# Predicting the response of a triangular tunnel barrier

A flat tungsten emitter in a vacuum-channel device faces a field of 4 V/nm. What happens to the transmission of one electron state when the field, the barrier or the electron's energy is changed? At each stop, commit to a sign and a rough size before reading on.

## The model and its starting point

The emitter is a model: a constant potential for $x<0$, then vacuum with a uniform field for $x>0$. The image force is left out, and the free-electron mass $m$ holds on both sides. The field ramp continues without end. Two energies describe the electron:

- $W$, its kinetic energy normal to the surface inside the metal, assumed to be 8 eV;
- $H$, the height of the barrier top above its normal energy, assumed to be 4.5 eV.

Here $e>0$ is the elementary charge and $F>0$ the field strength, with the force on the electron pointing out of the metal. The transmission $T$ is the transmitted probability flux divided by the incident one. Time dependence is $e^{-i\omega t}$, so $e^{ikx}$ with $k=\sqrt{2mW}/\hbar$ moves towards the surface.

In the vacuum the Schrödinger equation is

$$\psi''=\frac{2m}{\hbar^2}(H-eFx)\,\psi .$$

Define

$$a=\left(\frac{2meF}{\hbar^2}\right)^{1/3},\qquad \xi=\frac{aH}{eF}-ax,\qquad w=\frac{k}{a}.$$

The equation becomes $d^2\psi/d\xi^2=\xi\psi$, the Airy equation.

**Stop.** Which combination of $\mathrm{Ai}$ and $\mathrm{Bi}$ carries current away from the metal?

Far out, $\xi=-s$ with large $s$. There $\mathrm{Bi}+i\,\mathrm{Ai}$ approaches $\pi^{-1/2}s^{-1/4}\exp[i(\tfrac23 s^{3/2}+\tfrac{\pi}{4})]$. Its phase grows with $x$, so this is the outgoing wave.

Write the wave as $e^{ikx}+re^{-ikx}$ in the metal and $t(\mathrm{Bi}+i\,\mathrm{Ai})$ in the vacuum. Let $z=aH/(eF)$ be the value of $\xi$ at the surface. Continuity of $\psi$ and $\psi'$ gives, with all Airy functions taken at $z$,

$$1+r=t(\mathrm{Bi}+i\,\mathrm{Ai}),\qquad iw(1-r)=-t(\mathrm{Bi}'+i\,\mathrm{Ai}').$$

Eliminating $r$ leaves

$$\frac{2}{t}=\mathrm{Bi}-\frac{\mathrm{Ai}'}{w}+i\left(\mathrm{Ai}+\frac{\mathrm{Bi}'}{w}\right).$$

The Wronskian $\mathrm{Ai}\,\mathrm{Bi}'-\mathrm{Ai}'\mathrm{Bi}=1/\pi$ does two jobs. It makes the flux ratio $T=|t|^2/(\pi w)$, and it turns the cross term in $|2/t|^2$ into $2/(\pi w)$. Therefore

$$\boxed{\frac1T=\frac12+\frac{\pi w}{4}\left(\mathrm{Ai}^2+\mathrm{Bi}^2\right)+\frac{\pi}{4w}\left(\mathrm{Ai}'^2+\mathrm{Bi}'^2\right)}$$

For the starting point, $z=$ 5.31, $w=$ 3.07 and $T=$ 1.59 × 10⁻⁷.

## A form that is easier to reason with

For large $z$, the leading terms are $\mathrm{Bi}^2\to e^{G}/(\pi\sqrt z)$ and $\mathrm{Bi}'^2\to\sqrt z\,e^{G}/\pi$, where $G=\tfrac43z^{3/2}$. The $\mathrm{Ai}$ terms and the constant $\tfrac12$ drop out beside them. Since $w^2/z=W/H$,

$$T\simeq P\,e^{-G},\qquad P=\frac{4\sqrt{WH}}{W+H},\qquad G=\frac{4\sqrt{2m}\,H^{3/2}}{3\hbar eF}.$$

This is the deep limit. Here $G$ is twice the decay constant integrated over the forbidden length $H/(eF)$, which is 1.12 nm at the start. The factor $P$ comes from matching at the surface.

The starting values are $G=$ 16.3 and $P=$ 1.92. They give $T\simeq$ 1.60 × 10⁻⁷, within 1 percent of the Airy result. Each of the first five changes below begins again from this starting point.

## Change 1: a slightly stronger field

The field rises from 4 to 4.4 V/nm, with $W$ and $H$ fixed.

**Stop.** Does $T$ grow by about the same fraction as the field, or by more?

*Reasoning.* The barrier keeps its height at the surface but becomes thinner. $P$ does not contain $F$, while $G$ is proportional to $1/F$. Hence

$$\frac{T_{\rm new}}{T}\simeq\exp\left[G\left(1-\frac{F}{F_{\rm new}}\right)\right].$$

For a small change, the fractional growth of $T$ is $G$ times that of $F$. The large $G$ acts as an amplifier. The finite-change formula predicts a factor of 4.40.

*Calculation.* Both $z$ and $w$ must be recomputed, because $a$ depends on the field. The Airy formula gives a factor of 4.40.

## Change 2: half the field

Now the field falls to 2.00 V/nm.

**Stop.** Can you find the new transmission without evaluating another Airy function?

*Reasoning.* Halving $F$ doubles $G$ and leaves $P$ alone. The transmission is therefore multiplied by another $e^{-G}$:

$$T_{\rm new}\simeq Pe^{-2G}=\frac{T^2}{P}.$$

The predicted factor is 8.32 × 10⁻⁸.

*Calculation.* The Airy formula gives a factor of 8.33 × 10⁻⁸, and the new transmission is 1.33 × 10⁻¹⁴.

## Change 3: a higher barrier

A change of the surface dipole raises $H$ by 0.1 eV. The field and the kinetic energy $W$ inside the metal stay fixed.

**Stop.** The exponent must grow. Does the prefactor help or oppose the fall in $T$?

*Reasoning.* Differentiate the logarithm of the deep limit:

$$\left(\frac{\partial\ln T}{\partial H}\right)_{W,F}\simeq-\frac{3G}{2H}+\frac{W-H}{2H(W+H)}.$$

The first term says that the barrier becomes both higher and longer, which is why the power is $H^{3/2}$. The second term is positive because $W>H$: raising $H$ brings the two energies closer and improves the matching.

For this step the exponent contributes −0.543 to $\ln T$, and the prefactor contributes 0.00311. The exponent wins. The linear estimate is a factor of 0.583.

*Calculation.* With the raised $z$ and unchanged $w$, the Airy formula gives a factor of 0.581.

## Change 4: more kinetic energy, same barrier

Double $W$ to 16.0 eV while holding $H$ and $F$ fixed. This compares two metals whose potential floors lie at different depths.

**Stop.** A faster electron reaches the same barrier. Does it get through more easily?

*Reasoning.* The barrier seen from the electron's energy has not changed, so $G$ is unchanged. What remains is the matching factor $P$. It has its maximum at $W=H$, and the starting point already lies on the high-$W$ side. Doubling $W$ moves further from the maximum, so $T$ must fall:

$$\frac{T_{\rm new}}{T}\simeq\frac{\sqrt2\,(W+H)}{2W+H}.$$

This predicts a factor of 0.862.

*Calculation.* In the Airy formula $z$ stays fixed and $w$ grows by $\sqrt2$. The result is a factor of 0.857.

The same formula locates the maximum without the deep limit. At fixed $z$, $1/T$ has the form $\tfrac12+\alpha w+\beta/w$, which is smallest at

$$w_*=\sqrt{\frac{\mathrm{Ai}'^2+\mathrm{Bi}'^2}{\mathrm{Ai}^2+\mathrm{Bi}^2}} .$$

For this barrier and field, that means $W=$ 4.31 eV, slightly below $H$.

## Change 5: a more energetic electron in the same metal

Choose a state whose normal energy is 0.1 eV higher. The metal and the field are unchanged.

**Stop.** Change 4 showed that extra kinetic energy can lower $T$. Will it do so here?

*Reasoning.* The condition is different. The potential floor and the barrier top are fixed, so $W$ rises by the same amount by which $H$ falls. With normal energy $\varepsilon$,

$$\left(\frac{d\ln T}{d\varepsilon}\right)_{W+H,\,F}\simeq\frac{3G}{2H}+\frac{1}{2W}-\frac{1}{2H}.$$

The matching becomes worse, since $W$ and $H$ move apart. That contributes −0.00486 to $\ln T$. The lower, shorter barrier contributes 0.543. The sum is positive, and the estimate is a factor of 1.71.

*Calculation.* Updating both $z$ and $w$ gives a factor of 1.71. Thus "more kinetic energy" has no definite sign until one says what is held fixed.

## Change 6: the field response at the barrier top

Take an electron in the same metal whose normal energy equals the barrier top. Then $H=0$ and $W=$ 12.5 eV. Repeat the field increase of Change 1.

**Stop.** Should the deep-limit formula be used again?

*Reasoning.* No: it assumed large $z$, but now $z=0$. Its prefactor would give $T=0$. The Airy formula, with $\mathrm{Bi}(0)=\sqrt3\,\mathrm{Ai}(0)$ and $\mathrm{Bi}'(0)=-\sqrt3\,\mathrm{Ai}'(0)$, gives instead

$$\frac1T=\frac12+\pi w\,\mathrm{Ai}(0)^2+\frac{\pi\,\mathrm{Ai}'(0)^2}{w}.$$

There is no forbidden region left to shorten. The field acts through $w$, which is proportional to $F^{-1/3}$. Differentiation gives

$$\frac{d\ln T}{d\ln F}=\frac T3\left[\pi w\,\mathrm{Ai}(0)^2-\frac{\pi\,\mathrm{Ai}'(0)^2}{w}\right].$$

At 4 V/nm, $w=$ 3.84 and $T=$ 0.482. The first term in the bracket is the larger, so a stronger field still raises $T$. The logarithmic slope, however, is 0.235, in place of the value $G=$ 16.3 that governed Change 1. Treating this slope as constant predicts a factor of 1.023.

*Calculation.* Recomputing $w$ at 4.4 V/nm gives a factor of 1.023.

The plot below compares the Airy formula with the deep limit as the electron's energy approaches the barrier top, with the field held at 4 V/nm and $W+H$ at 12.5 eV. Towards larger $H$ the two curves draw together. Close to the top the deep limit turns over and drops to zero at $H=0$, while the Airy result keeps rising to $T=$ 0.482.

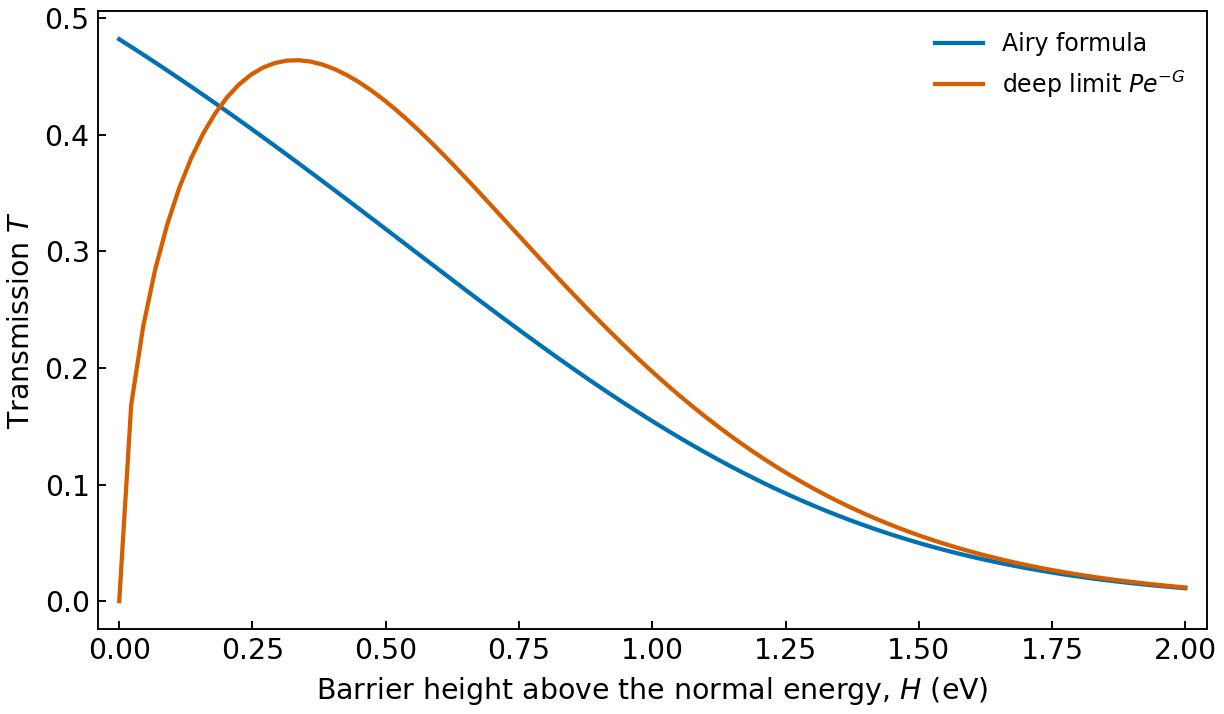

## Put the responses side by side

Cover the last column and reconstruct each sign from the middle one.

| Change | What controls the response | Airy factor in $T$ |
|---|---|---|
| Field to 4.4 V/nm | $G$ falls | 4.40 |
| Field halved | $G$ doubles | 8.33 × 10⁻⁸ |
| $H$ raised, $W$ fixed | $G$ rises, matching improves | 0.581 |
| $W$ doubled, $H$ fixed | matching worsens | 0.857 |
| Energy raised, $W+H$ fixed | $G$ falls, matching worsens | 1.71 |
| Field to 4.4 V/nm at $H=0$ | $w$ falls | 1.02 |

